\section*{Quasiparticle density of states and conservation of states}

Pairing opens a gap in the single-electron spectrum of a metal. We derive the density of states of the paired metal, find where the states removed from the gap have gone, and carry the result over to a tunnelling spectrum at finite temperature. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The metal is homogeneous and carries no current and no magnetic field. Its normal-state energies $\xi_k=\xi_{-k}$ do not depend on spin. They are measured from the chemical potential, which is taken to be the same in the normal and the paired state.
\item The normal density of states per spin and per volume has the constant value $N_0$ in a band $|\xi|<W$. For a volume $\Omega$ we replace $\Omega^{-1}\sum_k$ by $N_0\int d\xi$. The limit $W\to\infty$ is understood unless $W$ is written out.
\item The electrons obey the mean-field BCS Hamiltonian for spin-singlet pairs,
\begin{equation}
H=\sum_{k\sigma}\xi_k c^\dagger_{k\sigma}c_{k\sigma}
-\Delta\sum_k\left(c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}+c_{-k\downarrow}c_{k\uparrow}\right).
\label{eq:H}
\end{equation}
The gap parameter $\Delta$ is real, positive and the same for every $k$. It stands for the value $\Delta(T)$ at the temperature considered. The normal state is the case $\Delta=0$.
\item The metal is in thermal equilibrium at temperature $T$. The Fermi function is $f(E)=1/(e^{E/k_BT}+1)$, so that $f(-E)=1-f(E)$.
\end{enumerate}

\subsection*{2. The quasiparticle energies}

The pairing term couples $c_{k\uparrow}$ to $c^\dagger_{-k\downarrow}$, so we collect these two operators in a column $\psi_k$. The anticommutation rule $c^\dagger c=1-cc^\dagger$, applied to the spin-down term, turns Eq.~\eqref{eq:H} into
\begin{equation}
H=\sum_k\left(\psi_k^\dagger h_k\psi_k+\xi_k\right),\qquad
\psi_k=\begin{pmatrix}c_{k\uparrow}\\ c^\dagger_{-k\downarrow}\end{pmatrix},\qquad
h_k=\begin{pmatrix}\xi_k&-\Delta\\ -\Delta&-\xi_k\end{pmatrix}.
\end{equation}

\paragraph{Predict.} Square the matrix $h_k$. What are its eigenvalues, and how close to zero can they come?

\medskip
The off-diagonal elements of the square cancel, leaving $h_k^2=(\xi_k^2+\Delta^2)\,\mathbf{1}$. Since the trace of $h_k$ is zero, its eigenvalues are $\pm E_k$, with
\begin{equation}
E_k=\sqrt{\xi_k^2+\Delta^2}\ge\Delta .
\label{eq:Ek}
\end{equation}
To find the eigenvectors, define an angle $0<\theta_k<\pi/2$ by $\cos2\theta_k=\xi_k/E_k$ and $\sin2\theta_k=\Delta/E_k$, and put $u_k=\cos\theta_k$, $v_k=\sin\theta_k$. The addition formulas for sine and cosine show that $(u_k,-v_k)$ belongs to $+E_k$ and $(v_k,u_k)$ to $-E_k$. The half-angle formulas give
\begin{equation}
u_k^2=\frac12\left(1+\frac{\xi_k}{E_k}\right),\qquad
v_k^2=\frac12\left(1-\frac{\xi_k}{E_k}\right),\qquad
u_k^2+v_k^2=1 .
\label{eq:uv}
\end{equation}
Expanding $\psi_k$ in these eigenvectors defines the quasiparticle operators $\gamma$:
\begin{equation}
c_{k\uparrow}=u_k\gamma_{k\uparrow}+v_k\gamma^\dagger_{-k\downarrow},\qquad
c^\dagger_{-k\downarrow}=-v_k\gamma_{k\uparrow}+u_k\gamma^\dagger_{-k\downarrow}.
\label{eq:bog}
\end{equation}
This transformation is a rotation, so it preserves the fermion anticommutation rules. Substituting it and reordering the spin-down operators once more gives
\begin{equation}
H=\sum_k(\xi_k-E_k)+\sum_{k\sigma}E_k\,\gamma^\dagger_{k\sigma}\gamma_{k\sigma}.
\end{equation}
The quasiparticles are therefore independent fermions, and each level is occupied with probability $f_k=f(E_k)$.

\subsection*{3. Adding and removing an electron}

We define the density of states through the processes that add or remove one electron. An addition that changes the eigenvalue of $H$ by $\delta$ is assigned the energy $E=\delta$, and a removal is assigned $E=-\delta$. The weight of a process is its squared matrix element, averaged over the thermal state. The spectral function $A_k(E)$ is the sum of the addition and removal weights at energy $E$.

\paragraph{Predict.} At $T>0$ some quasiparticle levels are already filled. Will the Fermi function appear in $A_k(E)$?

\medskip
By Eq.~\eqref{eq:bog}, $c^\dagger_{k\uparrow}=u_k\gamma^\dagger_{k\uparrow}+v_k\gamma_{-k\downarrow}$. The first term creates a quasiparticle and needs an empty level. The second destroys one and needs a filled level. The addition spectrum is thus
\begin{equation}
A_k^{+}(E)=u_k^2(1-f_k)\,\delta(E-E_k)+v_k^2f_k\,\delta(E+E_k).
\end{equation}
The same reasoning applied to $c_{k\uparrow}$ gives the removal spectrum
\begin{equation}
A_k^{-}(E)=u_k^2f_k\,\delta(E-E_k)+v_k^2(1-f_k)\,\delta(E+E_k).
\end{equation}
In the sum the occupations cancel:
\begin{equation}
A_k(E)=u_k^2\,\delta(E-E_k)+v_k^2\,\delta(E+E_k).
\label{eq:A}
\end{equation}
Temperature therefore enters $A_k$ through $\Delta(T)$ alone. Using $f(-E)=1-f(E)$, we recover the two parts as
\begin{equation}
A_k^{+}(E)=[1-f(E)]\,A_k(E),\qquad A_k^{-}(E)=f(E)\,A_k(E).
\label{eq:parts}
\end{equation}
The second relation in Eq.~\eqref{eq:bog} yields the same weights for spin down. The density of states per spin and per volume is then
\begin{equation}
N_s(E)=\frac1\Omega\sum_kA_k(E)=N_0\int d\xi\,
\left[u^2(\xi)\,\delta(E-E_\xi)+v^2(\xi)\,\delta(E+E_\xi)\right],
\label{eq:def}
\end{equation}
where $E_\xi=\sqrt{\xi^2+\Delta^2}$.

\subsection*{4. The density of states}

\paragraph{Predict.} For a given $E>\Delta$, how many values of $\xi$ contribute to Eq.~\eqref{eq:def}? Do the factors $u^2$ and $v^2$ survive the integration?

\medskip
For $|E|<\Delta$ neither delta function has a root, by Eq.~\eqref{eq:Ek}, and $N_s$ is zero. For $E>\Delta$ the first delta function has two roots, $\xi=\pm s$, where
\begin{equation}
s=\sqrt{E^2-\Delta^2}.
\end{equation}
At both of them the slope has the magnitude $|dE_\xi/d\xi|=s/E$. The rule for the delta function of a function gives
\begin{equation}
\delta(E-E_\xi)=\frac{E}{s}\left[\delta(\xi-s)+\delta(\xi+s)\right],
\end{equation}
and hence
\begin{equation}
N_s(E)=N_0\frac{E}{s}\left[\frac12\left(1+\frac sE\right)+\frac12\left(1-\frac sE\right)\right]=N_0\frac Es .
\end{equation}
The terms odd in $\xi$ cancel because the normal density of states is the same at $+s$ and $-s$. For $E<-\Delta$ the second delta function contributes. Since $v^2(\xi)=u^2(-\xi)$, it gives the same expression with $|E|$ in place of $E$. Altogether,
\begin{equation}
n(E)\equiv\frac{N_s(E)}{N_0}=
\begin{cases}
\dfrac{|E|}{\sqrt{E^2-\Delta^2}}, & |E|>\Delta,\\[2ex]
0, & |E|<\Delta .
\end{cases}
\label{eq:dos}
\end{equation}

The function $n$ is even. Just above the gap, $E^2-\Delta^2=(E-\Delta)(E+\Delta)$ shows that it diverges as $\sqrt{\Delta/[2(E-\Delta)]}$. The divergence comes from the vanishing slope of $E_\xi$ at $\xi=0$, which maps a wide interval of $\xi$ onto a narrow interval of $E$. An inverse square root is integrable, so the peak holds a finite number of states.

\subsection*{5. Conservation of states}

On the positive side of the spectrum the gap has removed $N_0\Delta$ states per spin and per volume. Above the gap, $n>1$ at every energy.

\paragraph{Predict.} Is the surplus above the gap smaller than, equal to or larger than $N_0\Delta$? Is the balance closed at some finite energy?

\medskip
Define the accumulated difference
\begin{equation}
D(E)=\int_0^{E}\left[n(E')-1\right]dE',
\end{equation}
so that $N_0D(E)$ is the change in the number of states between $0$ and $E$. Inside the gap the integrand is $-1$. Above the gap, $n=ds/dE$, and $s$ vanishes at $E=\Delta$. Therefore
\begin{equation}
D(E)=
\begin{cases}
-E, & 0\le E\le\Delta,\\[1ex]
s-E=-\dfrac{\Delta^2}{E+s}, & E\ge\Delta ,
\end{cases}
\label{eq:D}
\end{equation}
where the last form follows from $(E-s)(E+s)=\Delta^2$. The function $D$ falls to $-\Delta$ at the gap edge and then rises toward zero, remaining negative at every finite positive energy. Its limit gives the conservation of states:
\begin{equation}
\int_0^\infty\left[N_s(E)-N_0\right]dE=0,
\qquad
\int_\Delta^\infty\left[N_s(E)-N_0\right]dE=N_0\Delta .
\label{eq:sum}
\end{equation}
The states removed from the gap are all found above it. Because $n$ is even, the same holds at negative energies. The value of $\Delta$ was arbitrary, so Eq.~\eqref{eq:sum} holds at every temperature for which premises 1 to 4 hold.

\paragraph{Predict.} Keep the band edge $W>\Delta$ finite. Equation~\eqref{eq:D} leaves a deficit at $E=W$. Where are the missing states?

\medskip
The band edge has moved. The levels at $\xi=\pm W$ now have the energy $E_W=\sqrt{W^2+\Delta^2}$, so Eq.~\eqref{eq:dos} applies up to $E_W$, and $N_s$ is zero beyond it. The total on the positive side is
\begin{equation}
\int_\Delta^{E_W}N_s(E)\,dE=N_0\sqrt{E_W^2-\Delta^2}=N_0W,
\end{equation}
which equals the normal-state total. The missing states lie between $W$ and $E_W$. This agrees with Eq.~\eqref{eq:A}: each $k$ carries the total weight $u_k^2+v_k^2=1$ for any $\Delta$, and the symmetric band shares the total equally between the two signs of $E$.

\subsection*{6. How far the surplus extends}

\paragraph{Predict.} Does $N_s-N_0$ decay exponentially or as a power of $E$? Within what energy does half of the surplus lie?

\medskip
For $|E|>\Delta$ we have $n=(1-\Delta^2/E^2)^{-1/2}$, and the binomial series converges:
\begin{equation}
N_s(E)-N_0=N_0\left(\frac{\Delta^2}{2E^2}+\frac{3\Delta^4}{8E^4}+\dots\right).
\label{eq:tail}
\end{equation}
The surplus has the power-law tail $N_0\Delta^2/(2E^2)$. Integrating this leading term from a cutoff $E_c$ to infinity gives $N_0\Delta^2/(2E_c)$. That is the large-$E_c$ form of the deficit $-N_0D(E_c)$ in Eq.~\eqref{eq:D}, as conservation requires.

Let $q$ be the fraction of the surplus $N_0\Delta$ that lies above $E_c$. Equation~\eqref{eq:D} gives $E_c-s=q\Delta$ and $E_c+s=\Delta/q$. Adding the two relations eliminates $s$:
\begin{equation}
E_c=\frac{\Delta}{2}\left(q+\frac1q\right).
\end{equation}
Half of the surplus lies below $5\Delta/4$, whereas collecting nine tenths of it takes a cutoff of 5.05\,$\Delta$.

\subsection*{7. The sum rule in a tunnelling spectrum}

For a scanning tunnelling microscope we add three premises. The tip is a normal metal with a constant density of states, in equilibrium at the same temperature as the sample. Equation~\eqref{eq:dos} holds at the sample surface. Electrons tunnel elastically and one at a time, at the golden-rule rate, with a matrix element independent of $k$, spin and energy.

Let $e>0$ be the elementary charge and $V$ the potential of the sample relative to the tip. The chemical potential of the tip then lies $eV$ above that of the sample. The current $I$ is counted positive when electrons pass from tip to sample.

By Eq.~\eqref{eq:parts}, the rate from tip to sample at energy $E$ is proportional to $f(E-eV)[1-f(E)]\,n(E)$. The reverse rate is proportional to $[1-f(E-eV)]f(E)\,n(E)$, with the same constant. The products of Fermi functions cancel in the difference, so
\begin{equation}
I(V)=\frac{G_N}{e}\int_{-\infty}^{\infty}n(E)\left[f(E-eV)-f(E)\right]dE .
\label{eq:I}
\end{equation}
For $n=1$ the integral equals $eV$, which identifies $G_N$ as the normal-state conductance. Differentiation gives the normalised conductance
\begin{equation}
g(V)=\frac{1}{G_N}\frac{dI}{dV}=\int_{-\infty}^{\infty}K(x)\,n(eV+x)\,dx,
\label{eq:g}
\end{equation}
with the thermal kernel
\begin{equation}
K(x)=-f'(x)=\frac{1}{4k_BT\cosh^2(x/2k_BT)} .
\end{equation}
The kernel is positive and even, and its area is $f(-\infty)-f(\infty)=1$.

\paragraph{Predict.} The kernel rounds off the peak and moves conductance into the gap. Does the area rule survive? Can the missing area still reach $\Delta/e$?

\medskip
Define the net area up to the bias $V$. Since $I(0)=0$,
\begin{equation}
S(V)=\int_0^V\left[g(V')-1\right]dV'=\frac{I(V)}{G_N}-V .
\label{eq:S}
\end{equation}
Because $K$ has unit area, $g-1$ is the convolution of $K$ with $n-1$. By Eq.~\eqref{eq:sum} the integral of $|n-1|$ over all energies is $4\Delta$, which is finite, so Fubini's theorem lets us integrate over the bias first. This produces $D(eV+x)-D(x)$, where $D$ is continued to negative arguments as an odd function. The term $D(x)$ drops out against the even kernel, leaving
\begin{equation}
eS(V)=\int_{-\infty}^{\infty}K(x)\,D(eV+x)\,dx .
\label{eq:SD}
\end{equation}
Thus $eS$ is a weighted average of $D$. Now $|D|\le\Delta$, with equality at the two gap edges and nowhere else, so $|S|<\Delta/e$ at any $T>0$. Moreover $D$ is bounded and tends to zero at large argument, so the dominated convergence theorem gives
\begin{equation}
\int_0^\infty\left[g(V)-1\right]dV=0 .
\label{eq:gsum}
\end{equation}
The area rule survives. By Eq.~\eqref{eq:S} it also means that the current approaches the line $I=G_NV$ at large bias with no offset.

The area beyond a finite bias $V_c$ can be computed separately. Integrating $K(E-eV)$ over $eV$ from $eV_c$ to infinity gives $f(eV_c-E)$, so
\begin{equation}
\int_{V_c}^\infty\left[g(V)-1\right]dV=\frac1e\int_{-\infty}^{\infty}\left[n(E)-1\right]f(eV_c-E)\,dE .
\label{eq:rest}
\end{equation}

\subsection*{8. Illustration: a model spectrum for Nb(110) at 1.2 K}

We represent a Nb(110) surface at 1.2 K by a model superconductor that obeys the premises above, with an assumed gap $\Delta$ of 1.5 meV at that temperature. All results below belong to this model. The thermal energy $k_BT$ is 0.103 meV, so the ratio $\Delta/k_BT$ is 14.5. The bias is swept from zero to a limit $V_c$ of 6 mV.

To evaluate Eqs.~\eqref{eq:I} and \eqref{eq:g}, fold the negative energies onto the positive ones and substitute $n\,dE=d\xi$. This removes the singularity at the gap edge:
\begin{equation}
I=\frac{G_N}{e}\int_0^\infty\left[f(E_\xi-eV)-f(E_\xi+eV)\right]d\xi ,
\end{equation}
\begin{equation}
g=\int_0^\infty\left[K(E_\xi-eV)+K(E_\xi+eV)\right]d\xi .
\end{equation}
The table compares $g$ with the density of states and with the leading tail of Eq.~\eqref{eq:tail}.

\begin{center}
\begin{tabular}{cccc}
\hline
$V$ (mV) & $n(eV)$ & $1+\Delta^2/(2e^2V^2)$ & $g(V)$\\
\hline
1 & 0 & -- & 0.038\\
1.4 & 0 & -- & 1.190\\
1.6 & 2.874 & 1.439 & 2.247\\
3 & 1.155 & 1.125 & 1.158\\
6 & 1.033 & 1.031 & 1.033\\
\hline
\end{tabular}
\end{center}

The conductance rises through $g=1$ at a bias $V_1$ of 1.37 mV. The divergence of $n$ has become a maximum of height 2.26, located at 1.63 mV, which is above $\Delta/e$.

The plot below compares $g(V)$ at 1.2 K with the density of states $n(eV)$, whose divergence is cut off at a height of 4, for $\Delta$ equal to 1.5 meV. The thermal kernel rounds the gap edge and moves conductance into the gap, while well above the edge the two curves merge and approach 1 slowly from above. By Eq.~\eqref{eq:gsum}, the area missing below the line $g=1$ equals the surplus above it, once the tail beyond the end of the sweep is included.

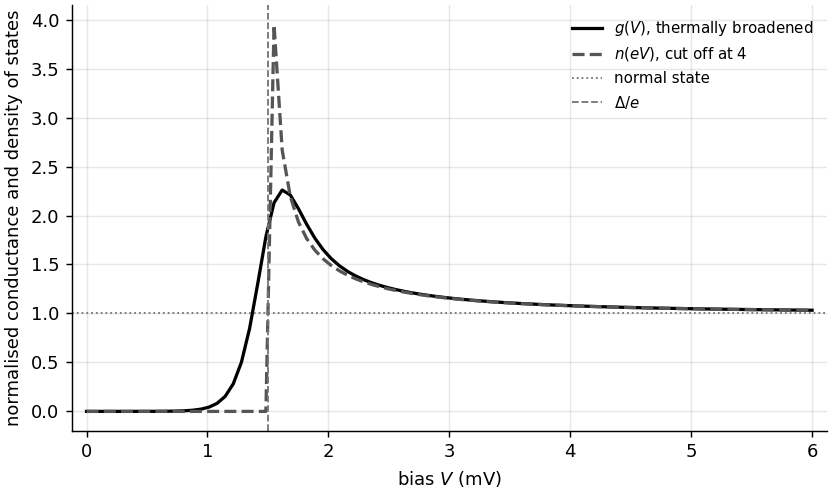

\paragraph{Predict.} At the end of the sweep, $g$ exceeds 1 by just 3.3 percent. Use the tail to estimate how much area still lies beyond $V_c$.

\medskip
The leading tail gives $\Delta^2/(2e^2V_c)$, or 0.188 mV. For the thermal spectrum, Eq.~\eqref{eq:S} gives a missing area of 1.249 mV between zero and $V_1$, smaller than $\Delta/e$ as Eq.~\eqref{eq:SD} requires. Between $V_1$ and $V_c$ it gives a surplus of 1.059 mV, so the sweep recovers 84.7 percent of the missing area. Equation~\eqref{eq:rest} places a further 0.191 mV beyond $V_c$. The surplus inside the sweep and the surplus beyond it add up to 1.249 mV, equal to the area missing below $V_1$.